\section*{Distinguishable cluster doubles from two-electron and two-hole exactness}

\textbf{Problem.} Split the terms of the closed-shell coupled cluster doubles (CCD) equations that are quadratic in the amplitudes into an occupied-line term $\mathcal A$, a ladder term $\mathcal B$, a virtual-line term $\mathcal C$, a Coulomb ring term $\mathcal D_c$ and an exchange ring term $\mathcal D_x$. Remove $\mathcal B$ and $\mathcal D_x$, and show that exactness for two electrons and for two holes fixes the rest as $\mathcal A/2+\mathcal C/2+\mathcal D_c$. This defines the distinguishable cluster doubles (DCD) equations. Solve them for a uniform gas of 14 electrons.

\subsection*{1. Premises and conventions}

\textbf{(P1)} The Hamiltonian $H$ is spin-free, has one- and two-electron terms, and acts in a finite orthonormal basis. The integrals $\langle pq|rs\rangle$, in which $p,r$ belong to electron 1 and $q,s$ to electron 2, are real, so that $\langle pq|rs\rangle=\langle qp|sr\rangle=\langle rs|pq\rangle$. Atomic units are used.

\textbf{(P2)} The reference $\Phi_0$ is a closed-shell determinant, and $H_N=H-\langle\Phi_0|H|\Phi_0\rangle$. The indices $i,j,k,l$ label occupied and $a,b,c,d$ virtual spatial orbitals; capitals label spin orbitals. We write $v_{kl}^{cd}=\langle kl|cd\rangle$ and $\langle KL\|CD\rangle=\langle KL|CD\rangle-\langle KL|DC\rangle$.

\textbf{(P3)} The cluster operator consists of real, spin-free double excitations:
\begin{equation}\label{eq:T}
T=\frac14\sum_{IJAB}t_{IJ}^{AB}\,\hat a_A^\dagger\hat a_B^\dagger\hat a_J\hat a_I,\qquad
t_{IJ}^{AB}=t_{ij}^{ab}\,\eta_{IA}\eta_{JB}-t_{ij}^{ba}\,\eta_{IB}\eta_{JA}.
\end{equation}
Here $\eta_{IA}$ is 1 for equal spins and 0 otherwise, and $t_{ij}^{ab}=t_{ji}^{ba}$. The integral $\langle KL\|CD\rangle$ is built from $v_{kl}^{cd}$ in the same way. Two abbreviations are needed:
\begin{equation}\label{eq:u}
s_{ij}^{ab}=t_{ij}^{ab}-t_{ij}^{ba},\qquad u_{ij}^{ab}=t_{ij}^{ab}+s_{ij}^{ab}=2t_{ij}^{ab}-t_{ij}^{ba}.
\end{equation}

\textbf{(P4)} The approximation keeps the energy expression and the constant and linear terms of CCD. It multiplies each of the five quadratic terms by a weight that is the same for all systems. The weights of $\mathcal B$ and $\mathcal D_x$ are zero by definition.

\textbf{(P5)} A two-electron system has one occupied spatial orbital. A two-hole system has one virtual spatial orbital, so that it lacks two electrons for a full basis. The approximation is called exact for such a system if its residual equals that of configuration interaction with doubles (CID) for all amplitudes and integrals. This is demanded for both kinds of system.

\subsection*{2. The residual and the exactness condition}

The CCD residual, which vanishes at a solution, and the correlation energy are
\begin{equation}\label{eq:cc}
R_{IJ}^{AB}=\langle\Phi_{IJ}^{AB}|e^{-T}H_Ne^{T}|\Phi_0\rangle,\qquad
E=\langle\Phi_0|H_NT|\Phi_0\rangle=\sum_{ijab}v_{ij}^{ab}u_{ij}^{ab}.
\end{equation}
In $E$, pairs of opposite spin supply $\sum vt$ and pairs of equal spin supply $\sum vs$.

Since $T$ raises the excitation level by two, $\langle\Phi_{IJ}^{AB}|e^{-T}=\langle\Phi_{IJ}^{AB}|-t_{IJ}^{AB}\langle\Phi_0|$. Since $H_N$ lowers the level by at most two, the series for $e^T$ contributes up to $T^2/2$. Therefore
\begin{equation}\label{eq:R}
\begin{aligned}
R_{IJ}^{AB}&=\langle AB\|IJ\rangle+\mathcal L_{IJ}^{AB}+\mathcal Q_{IJ}^{AB},\\
\mathcal L_{IJ}^{AB}&=\langle\Phi_{IJ}^{AB}|H_NT|\Phi_0\rangle,\\
\mathcal Q_{IJ}^{AB}&=\tfrac12\langle\Phi_{IJ}^{AB}|H_NT^2|\Phi_0\rangle-E\,t_{IJ}^{AB}.
\end{aligned}
\end{equation}

The CID residual is the projection of $(H_N-E)(1+T)\Phi_0$ on the doubles. It has the same constant and linear terms, and its quadratic term is $-E\,t_{IJ}^{AB}$. Premise (P5) thus demands that the weighted quadratic term $\widetilde{\mathcal Q}$ obey
\begin{equation}\label{eq:cond}
\widetilde{\mathcal Q}_{ij}^{ab}=-E\,t_{ij}^{ab}\qquad\text{for two electrons and for two holes.}
\end{equation}
CCD itself meets this condition. A quadruple excitation needs four occupied and four virtual spin orbitals, so $T^2\Phi_0=0$ in both cases.

In both cases $\Phi_0$, the singles and the doubles span the whole space. A CID solution is then an eigenstate of $H$ in the basis, provided that the projections $\langle\Phi_I^A|H_N(1+T)|\Phi_0\rangle$ vanish. This proviso is the Brueckner condition on the orbitals.

\subsection*{3. The quadratic terms in spin orbitals}

The part of $H_N$ that lowers the excitation level by two is $\frac14\sum\langle KL\|CD\rangle\hat a_K^\dagger\hat a_L^\dagger\hat a_D\hat a_C$. Hence
\begin{equation}\label{eq:quad}
\tfrac12\langle\Phi_{IJ}^{AB}|H_NT^2|\Phi_0\rangle=\frac14\sum_{KLCD}\langle KL\|CD\rangle\,c_{IJKL}^{ABCD},
\end{equation}
where $c_{IJKL}^{ABCD}$ is the coefficient of the quadruply excited determinant in $T^2\Phi_0/2$. There are three ways to split $IJKL$ into two pairs and six ways to distribute $ABCD$ over these pairs. The coefficient is therefore a sum of 18 products of two amplitudes, each with the signs of its two index permutations. They fall into five groups.
\begin{itemize}
\item The product $t_{IJ}^{AB}t_{KL}^{CD}$ gives $E\,t_{IJ}^{AB}$ and cancels the last term of $\mathcal Q$ in \eqref{eq:R}.
\item Four products have $K,L$ on different amplitudes and $C,D$ on the same one. They are equal in pairs after the summed indices are renamed, and give $\mathcal A$.
\item The product $t_{IJ}^{CD}t_{KL}^{AB}$ gives $\mathcal B$.
\item Four products have $K,L$ on the same amplitude and $C,D$ on different ones. They are equal in pairs and give $\mathcal C$.
\item Eight products separate both $K,L$ and $C,D$. They are equal in fours and give $\mathcal D$.
\end{itemize}
With $P_{IJ}f=f-f|_{I\leftrightarrow J}$ and sums over $K,L,C,D$, the result is $\mathcal Q=\mathcal A+\mathcal B+\mathcal C+\mathcal D$, where
\begin{equation}\label{eq:so}
\begin{aligned}
\mathcal A&=-\tfrac12P_{IJ}\sum\langle KL\|CD\rangle\,t_{IK}^{AB}t_{JL}^{CD},\\
\mathcal B&=\tfrac14\sum\langle KL\|CD\rangle\,t_{IJ}^{CD}t_{KL}^{AB},\\
\mathcal C&=-\tfrac12P_{AB}\sum\langle KL\|CD\rangle\,t_{IJ}^{AC}t_{KL}^{BD},\\
\mathcal D&=P_{IJ}\sum\langle KL\|CD\rangle\,t_{IK}^{AC}t_{JL}^{BD}.
\end{aligned}
\end{equation}

\subsection*{4. Spin summation and the split of the ring term}

Because $H$ and $T$ are spin-free, the residual has the spin structure of the amplitude in \eqref{eq:T}. One spin case therefore suffices, and we take $I=i{\uparrow}$, $J=j{\downarrow}$, $A=a{\uparrow}$, $B=b{\downarrow}$.

\textbf{Terms $\mathcal A$ and $\mathcal C$.} The sum $\frac12\sum_{LCD}\langle KL\|CD\rangle t_{JL}^{CD}$ vanishes unless $K$ and $J$ have the same spin. An $L$ of the opposite spin contributes $\sum v_{kl}^{cd}t_{jl}^{cd}$, and an $L$ of the same spin contributes $\sum v_{kl}^{cd}s_{jl}^{cd}$. These add up to an expression in $u$, and the inner sum of $\mathcal C$ behaves in the same way. With
\begin{equation}\label{eq:xy}
x_{kj}=\sum_{lcd}v_{kl}^{cd}u_{jl}^{cd},\qquad y_{cb}=\sum_{kld}v_{kl}^{cd}u_{kl}^{bd},
\end{equation}
both of which have the trace $E$, we obtain
\begin{equation}\label{eq:AC}
\mathcal A=-\sum_k\bigl(t_{ik}^{ab}x_{kj}+t_{kj}^{ab}x_{ki}\bigr),\qquad
\mathcal C=-\sum_c\bigl(t_{ij}^{ac}y_{cb}+t_{ij}^{cb}y_{ca}\bigr).
\end{equation}

\textbf{Term $\mathcal B$.} The pairs $K,L$ and $C,D$ must each have opposite spins. The four assignments contribute equally and cancel the factor $1/4$:
\begin{equation}\label{eq:B}
\mathcal B=\sum_{klcd}v_{kl}^{cd}\,t_{ij}^{cd}\,t_{kl}^{ab}.
\end{equation}

\textbf{Term $\mathcal D$.} In the unpermuted product, $K$ and $C$ share one spin, and $L$ and $D$ share one spin. The factor $t_{IK}^{AC}$ equals $s_{ik}^{ac}$ if $K$ has spin up and $t_{ik}^{ac}$ if it has spin down. The factor $t_{JL}^{BD}$ equals $t_{jl}^{bd}$ if $L$ has spin up and $s_{jl}^{bd}$ if it has spin down.

The direct integral $v_{kl}^{cd}$ leaves these two spins independent, so each factor sums to $u$. The exchange integral $-v_{kl}^{dc}$ forces the two spins to be equal and multiplies $s_{ik}^{ac}t_{jl}^{bd}+t_{ik}^{ac}s_{jl}^{bd}$.

In the permuted product $-\langle KL\|CD\rangle t_{JK}^{AC}t_{IL}^{BD}$, spin conservation requires $K{\uparrow}$, $C{\downarrow}$, $L{\downarrow}$, $D{\uparrow}$. The direct integral vanishes, and the three factors are $-v_{kl}^{dc}$, $-t_{jk}^{ca}$ and $-t_{il}^{db}$. With the sign in front, the product is $+v_{kl}^{dc}t_{jk}^{ca}t_{il}^{db}$.

Sorting by the type of integral gives $\mathcal D=\mathcal D_c+\mathcal D_x$, with
\begin{equation}\label{eq:Dc}
\mathcal D_c=\sum_{klcd}u_{ik}^{ac}\,v_{kl}^{cd}\,u_{jl}^{bd},
\end{equation}
\begin{equation}\label{eq:Dx}
\mathcal D_x=\sum_{klcd}v_{kl}^{dc}\bigl(t_{jk}^{ca}t_{il}^{db}-s_{ik}^{ac}t_{jl}^{bd}-t_{ik}^{ac}s_{jl}^{bd}\bigr).
\end{equation}

\subsection*{5. Two electrons}

All occupied indices equal 1. Define matrices over the virtual orbitals by $\mathbf t_{ab}=t_{11}^{ab}$ and $\mathbf v_{cd}=v_{11}^{cd}$. Both are symmetric by (P1) and (P3), so $s=0$ and $u=t$. Equations \eqref{eq:cc} and \eqref{eq:xy} give $E=\operatorname{tr}(\mathbf v\mathbf t)$, $x_{11}=E$ and $y=\mathbf v\mathbf t$.

The two parts of $\mathcal A$ are each $-E\mathbf t$, and the two parts of $\mathcal C$ are each $-\mathbf{tvt}$. In $\mathcal B$ the sum over $c,d$ is $E$. In $\mathcal D_x$ the products containing $s$ vanish, and the first product is $\mathbf{tvt}$. Thus
\begin{equation}\label{eq:2e}
\mathcal A=-2E\mathbf t,\quad \mathcal B=E\mathbf t,\quad \mathcal C=-2\,\mathbf{tvt},\quad
\mathcal D_c=\mathcal D_x=\mathbf{tvt}=-\tfrac12\mathcal C.
\end{equation}
The five terms add up to $-E\mathbf t$, as Section 2 requires.

\subsection*{6. Two holes}

All virtual indices equal a single label $a$. Define symmetric matrices over the occupied orbitals by $\mathbf t_{ij}=t_{ij}^{aa}$ and $\mathbf v_{kl}=v_{kl}^{aa}$. Again $s=0$, $u=t$ and $E=\operatorname{tr}(\mathbf v\mathbf t)$. The two intermediates exchange their roles: now $x=\mathbf v\mathbf t$ and $y_{aa}=E$. In $\mathcal B$ it is the sum over $k,l$ that gives $E$. Thus
\begin{equation}\label{eq:2h}
\mathcal C=-2E\mathbf t,\quad \mathcal B=E\mathbf t,\quad \mathcal A=-2\,\mathbf{tvt},\quad
\mathcal D_c=\mathcal D_x=\mathbf{tvt}=-\tfrac12\mathcal A.
\end{equation}
The sum is again $-E\mathbf t$.

\subsection*{7. Fixing the weights}

Write the weighted quadratic term as
\begin{equation}\label{eq:weights}
\widetilde{\mathcal Q}=\lambda_A\mathcal A+\lambda_B\mathcal B+\lambda_C\mathcal C+\lambda_c\mathcal D_c+\lambda_x\mathcal D_x.
\end{equation}
Inserting \eqref{eq:2e} and \eqref{eq:2h} into \eqref{eq:cond} gives, for two electrons and two holes respectively,
\begin{equation}\label{eq:two}
\begin{aligned}
(1+\lambda_B-2\lambda_A)\,E\mathbf t+(\lambda_c+\lambda_x-2\lambda_C)\,\mathbf{tvt}&=0,\\
(1+\lambda_B-2\lambda_C)\,E\mathbf t+(\lambda_c+\lambda_x-2\lambda_A)\,\mathbf{tvt}&=0.
\end{aligned}
\end{equation}
By (P5) these hold for all symmetric $\mathbf t$ and $\mathbf v$. Choose $\mathbf t=\tau\operatorname{diag}(1,1)$ and $\mathbf v=\nu\operatorname{diag}(1,0)$ with nonzero $\tau$ and $\nu$. Then $E\mathbf t=\nu\tau^2\operatorname{diag}(1,1)$ and $\mathbf{tvt}=\nu\tau^2\operatorname{diag}(1,0)$ are linearly independent, so all four brackets must vanish. Their vanishing is also sufficient. The general solution is
\begin{equation}\label{eq:family}
\lambda_A=\lambda_C=\tfrac12(1+\lambda_B),\qquad \lambda_c+\lambda_x=1+\lambda_B.
\end{equation}
CCD is the member with all weights equal to 1.

Now impose $\lambda_B=\lambda_x=0$ from (P4). The two-electron condition gives $\lambda_A=1/2$ and $\lambda_c=2\lambda_C$, which leaves one weight free. The two-hole condition gives $\lambda_C=1/2$ and $\lambda_c=2\lambda_A$. These four equations in three unknowns are consistent and have the unique solution $\lambda_A=\lambda_C=1/2$, $\lambda_c=1$. The DCD equations are therefore
\begin{equation}\label{eq:dcd}
\boxed{\;0=v_{ij}^{ab}+\mathcal L_{ij}^{ab}+\tfrac12\mathcal A+\tfrac12\mathcal C+\mathcal D_c\;}
\end{equation}
The part removed from CCD can be grouped in two ways:
\begin{equation}\label{eq:removed}
\mathcal Q-\widetilde{\mathcal Q}=\bigl(\tfrac12\mathcal A+\mathcal B\bigr)+\bigl(\tfrac12\mathcal C+\mathcal D_x\bigr)
=\bigl(\tfrac12\mathcal C+\mathcal B\bigr)+\bigl(\tfrac12\mathcal A+\mathcal D_x\bigr).
\end{equation}
Each bracket of the first grouping vanishes for two electrons, and each bracket of the second vanishes for two holes.

The ratio $v/\Delta$ is varied in the plot of $E/\Delta$ for one occupied and one virtual orbital, where $\mathcal L=\Delta\,t$ defines a fixed $\Delta>0$, $E=vt$, and \eqref{eq:2e} reduces the amplitude equation to $v+\Delta\,t-\gamma vt^2=0$ with $\gamma=2\lambda_A+2\lambda_C-\lambda_B-\lambda_c-\lambda_x$. The DCD weights give $\gamma=1$ and reproduce CID at every coupling, whereas removing $\mathcal B$ and $\mathcal D_x$ without halving $\mathcal A$ and $\mathcal C$ gives $\gamma=3$ and an energy that is too high. Dropping all quadratic terms ($\gamma=0$) gives an energy that is too low, and the three curves merge only at weak coupling.

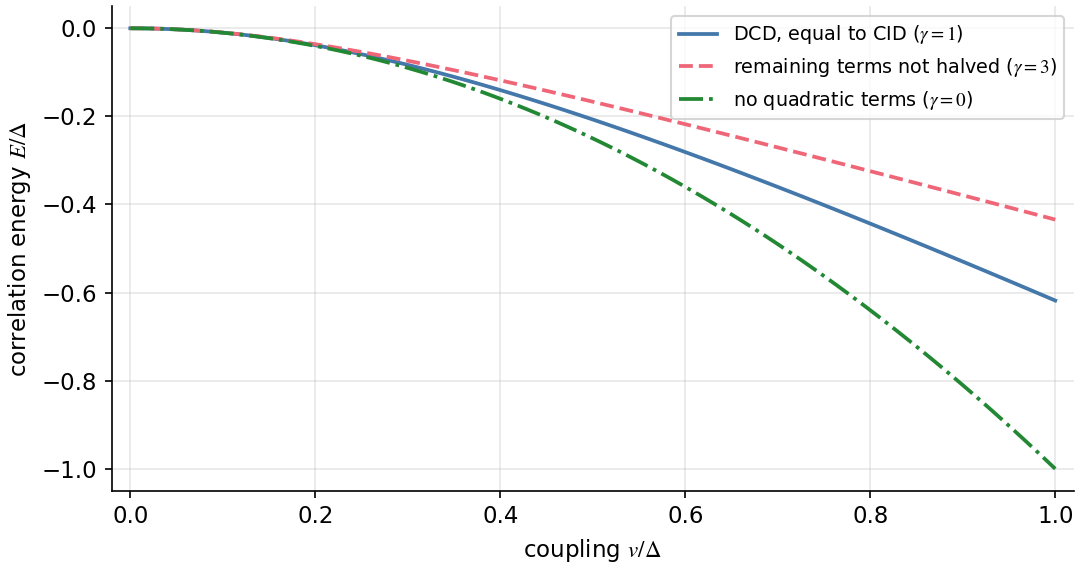

For a diagonal Fock matrix with elements $\varepsilon_p$, the Slater--Condon rules give the linear term as
\begin{equation}\label{eq:lin}
\begin{aligned}
\mathcal L_{ij}^{ab}={}&(\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j)\,t_{ij}^{ab}
+\sum_{cd}\langle ab|cd\rangle t_{ij}^{cd}+\sum_{kl}\langle kl|ij\rangle t_{kl}^{ab}+Z_{ij}^{ab}+Z_{ji}^{ba},\\
Z_{ij}^{ab}={}&\sum_{kc}\bigl(\langle kb|cj\rangle u_{ik}^{ac}-\langle kb|jc\rangle t_{ik}^{ac}-\langle ka|jc\rangle t_{ik}^{cb}\bigr).
\end{aligned}
\end{equation}
The two $Z$ terms are the spin sum of $P_{IJ}P_{AB}\sum_{KC}\langle KB\|CJ\rangle t_{IK}^{AC}$, carried out as for $\mathcal D$.

\subsection*{8. Illustration: 14 electrons in a periodic cube}

\textbf{Model.} Take $N=14$ electrons with a uniform neutralising background at the density parameter $r_s=1$. The cube has the side $\ell=(4\pi N/3)^{1/3}r_s=3.885$ bohr. The orbitals are plane waves with wave vectors $2\pi\mathbf n/\ell$, where $\mathbf n$ has integer components. The model basis has 7 occupied orbitals with $n^2\le1$ and 12 virtual orbitals with $n^2=2$.

The kinetic energy is $\kappa n^2$, with $\kappa=2\pi^2/\ell^2=1.308$ hartree. With $g=1/(\pi\ell)=0.08193$ hartree, the integrals are
\begin{equation}\label{eq:gas}
\langle pq|rs\rangle=\frac{g}{|\mathbf n_p-\mathbf n_r|^2}\qquad\text{if }\mathbf n_p+\mathbf n_q=\mathbf n_r+\mathbf n_s\text{ and }\mathbf n_p\ne\mathbf n_r,
\end{equation}
and zero otherwise. Momentum conservation makes the Fock matrix diagonal. Summing the exchange integrals over the occupied orbitals gives, for $n^2=0,1,2$,
\begin{equation}\label{eq:eps}
\varepsilon_{(0)}=-6g,\quad
\varepsilon_{(1)}=\kappa-\bigl(1+2+\tfrac14\bigr)g,\quad
\varepsilon_{(2)}=2\kappa-\bigl(\tfrac12+2+\tfrac23+\tfrac25\bigr)g.
\end{equation}

\textbf{Amplitude classes.} We seek a solution that conserves momentum and has the symmetry of the cube. Every virtual vector has an even sum of components, so $\mathbf n_i$ and $\mathbf n_j$ are either both zero or both unit vectors. The 204 allowed amplitudes form seven classes $\mu$ with $m_\mu$ members each. The table lists one member in terms of the Cartesian unit vectors $\mathbf e_1,\mathbf e_2,\mathbf e_3$, together with $w_\mu=v_{ij}^{ab}/g$ and the class $\bar\mu$ reached by exchanging $a$ and $b$.

\begin{center}
\begin{tabular}{cccccccc}
$\mu$ & $\mathbf n_i$ & $\mathbf n_j$ & $\mathbf n_a$ & $\mathbf n_b$ & $m_\mu$ & $w_\mu$ & $\bar\mu$\\ \hline
1 & $0$ & $0$ & $\mathbf e_1+\mathbf e_2$ & $-\mathbf e_1-\mathbf e_2$ & 12 & 1/2 & 1\\
2 & $\mathbf e_1$ & $-\mathbf e_1$ & $\mathbf e_1+\mathbf e_2$ & $-\mathbf e_1-\mathbf e_2$ & 24 & 1 & 4\\
3 & $\mathbf e_1$ & $-\mathbf e_1$ & $\mathbf e_2+\mathbf e_3$ & $-\mathbf e_2-\mathbf e_3$ & 24 & 1/3 & 3\\
4 & $\mathbf e_1$ & $-\mathbf e_1$ & $-\mathbf e_1+\mathbf e_2$ & $\mathbf e_1-\mathbf e_2$ & 24 & 1/5 & 2\\
5 & $\mathbf e_1$ & $\mathbf e_1$ & $\mathbf e_1+\mathbf e_2$ & $\mathbf e_1-\mathbf e_2$ & 24 & 1 & 5\\
6 & $\mathbf e_1$ & $\mathbf e_2$ & $\mathbf e_1+\mathbf e_3$ & $\mathbf e_2-\mathbf e_3$ & 48 & 1 & 7\\
7 & $\mathbf e_1$ & $\mathbf e_2$ & $\mathbf e_2+\mathbf e_3$ & $\mathbf e_1-\mathbf e_3$ & 48 & 1/3 & 6
\end{tabular}
\end{center}

For any seven-component vector $z$ put $\bar z_\mu=z_{\bar\mu}$. Then $u=2t-\bar t$ and $E=g\sum_\mu m_\mu w_\mu u_\mu$.

\textbf{Terms $\mathcal A$ and $\mathcal C$.} Momentum conservation makes $x$ and $y$ diagonal, and cubic symmetry makes them constant within a shell. Equation \eqref{eq:xy} gives $x_{(0)}=6gu_1$. The traces then give $x_{(1)}=(E-x_{(0)})/6$ and $y=E/12$, so that
\begin{equation}\label{eq:gasAC}
\mathcal A_1=-2x_{(0)}t_1,\qquad \mathcal A_\mu=-2x_{(1)}t_\mu\ \ (\mu>1),\qquad \mathcal C_\mu=-\tfrac16E\,t_\mu.
\end{equation}

\textbf{Ring sums.} Each of these conserves a momentum transfer. It is $\mathbf n_b-\mathbf n_i$ for the first product in \eqref{eq:Dx} and the last product of $Z_{ij}^{ab}$ in \eqref{eq:lin}, and $\mathbf n_a-\mathbf n_i$ for the other products. At fixed $\mathbf q=\mathbf n_a-\mathbf n_i$, a vector $z$ forms a matrix with rows $\mathbf n_i$ and columns $-\mathbf n_j$, both running over the occupied vectors that $\mathbf q$ carries into the virtual shell.

For $q^2=1$ there are four such vectors; the matrix has $z_2$ on the diagonal, $z_5$ between opposite vectors and $z_6$ between perpendicular ones. For $q^2=3$ there are three, with $z_3$ on the diagonal and $z_7$ off it. For $q^2=2$ and $q^2=5$ the matrices are the single numbers $z_1$ and $z_4$. Matrix multiplication then defines the commutative product
\begin{equation}\label{eq:star}
z*z'=\begin{pmatrix}
z_1z_1'\\ z_2z_2'+z_5z_5'+2z_6z_6'\\ z_3z_3'+2z_7z_7'\\ z_4z_4'\\ z_2z_5'+z_5z_2'+2z_6z_6'\\ (z_2+z_5)z_6'+z_6(z_2'+z_5')\\ z_3z_7'+z_7z_3'+z_7z_7'
\end{pmatrix}.
\end{equation}
Equations \eqref{eq:Dc} and \eqref{eq:Dx} become
\begin{equation}\label{eq:gasD}
\mathcal D_c=g\,u*w*u,\qquad
\mathcal D_x=g\bigl[\,2\,t*\bar w*(\bar t-t)+\overline{\bar t*\bar w*\bar t}\,\bigr].
\end{equation}

\textbf{Linear term.} The integrals $\langle kb|jc\rangle/g$ in \eqref{eq:lin} form the vector $\xi=(0,0,0,0,\frac14,\frac12,\frac12)$. With $\Delta_1=2(\varepsilon_{(2)}-\varepsilon_{(0)})$ and $\Delta_\mu=2(\varepsilon_{(2)}-\varepsilon_{(1)})$ for $\mu>1$,
\begin{equation}\label{eq:gasL}
\mathcal L_\mu=\Delta_\mu t_\mu+g\bigl[\Lambda t+2\,w*u-2\,\xi*t-2\,\overline{\xi*\bar t}\,\bigr]_\mu.
\end{equation}
The matrix $\Lambda$ collects the two ladder sums of \eqref{eq:lin}. They conserve the pair momentum $\mathbf n_i+\mathbf n_j$, so $\Lambda$ is block diagonal:
\begin{equation}\label{eq:ladder}
\Lambda=\begin{pmatrix}
79/24&2&2&2\\ 1&7/4&7/3&35/24\\ 1&7/3&7/8&7/3\\ 1&35/24&7/3&7/4
\end{pmatrix}\oplus\begin{pmatrix}5/4\end{pmatrix}\oplus
\begin{pmatrix}1/4&7/6\\ 7/6&1/4\end{pmatrix}.
\end{equation}
Each entry is a sum of inverse squared distances. For example, a virtual vector has 4, 2, 4 and 1 partners in its shell at the squared distances 2, 4, 6 and 8, which gives $\Lambda_{11}=\frac42+\frac24+\frac46+\frac18$.

\textbf{Term $\mathcal B$.} This term is needed for the comparison with CCD. Summing \eqref{eq:B} at fixed pair momentum, with $\sigma=t_2+t_3+t_4$, gives
\begin{equation}\label{eq:gasB}
\begin{aligned}
\mathcal B_1/g={}&6t_1^2+8\bigl(1+\tfrac13+\tfrac15\bigr)\sigma t_1,\qquad \mathcal B_5/g=4t_5^2,\\
\mathcal B_\mu/g={}&2\sigma t_1+4\bigl(t_2+\tfrac13t_3+\tfrac15t_4\bigr)t_\mu+4\bigl(\tfrac15t_2+\tfrac13t_3+t_4\bigr)\bar t_\mu\\
&+\bigl[\tfrac{28}{15}(t_2+t_4)+\tfrac{12}{5}t_3\bigr](2\sigma-t_\mu-\bar t_\mu)\qquad(\mu=2,3,4),\\
\mathcal B_\mu/g={}&2\bigl(t_6+\tfrac13t_7\bigr)t_\mu+2\bigl(\tfrac13t_6+t_7\bigr)\bar t_\mu\qquad(\mu=6,7).
\end{aligned}
\end{equation}

\textbf{Solution.} The seven DCD equations are $gw+\mathcal L+\mathcal A/2+\mathcal C/2+\mathcal D_c=0$. The CCD equations contain all five quadratic terms with weight 1. Newton's method, started from $t=0$, converges to the following amplitudes.

\begin{center}
\begin{tabular}{ccc}
$\mu$ & $t_\mu$ (DCD) & $t_\mu$ (CCD)\\ \hline
1 & $-0.00579$ & $-0.00581$\\
2 & $-0.02243$ & $-0.02209$\\
3 & $-0.01008$ & $-0.01011$\\
4 & $-0.00523$ & $-0.00530$\\
5 & $-0.02458$ & $-0.02409$\\
6 & $-0.02521$ & $-0.02471$\\
7 & $-0.01105$ & $-0.01089$
\end{tabular}
\end{center}

At the CCD amplitudes, class 6 has $\mathcal D_c=0.001607$ hartree and $\mathcal D_x=-0.000094$ hartree. The two ring terms, which are equal in \eqref{eq:2e} and \eqref{eq:2h}, have opposite signs in this class. The removed part \eqref{eq:removed} is $-0.001642$ hartree in the same class, so the two methods have different solutions. Their correlation energies in this basis of 19 plane waves are
\begin{equation}\label{eq:result}
E_{\mathrm{DCD}}=-0.2818\ \text{hartree},\qquad E_{\mathrm{CCD}}=-0.2765\ \text{hartree}.
\end{equation}
The DCD energy of the model lies below the CCD energy by $0.0053$ hartree, which is 1.9 percent of the magnitude of the CCD correlation energy.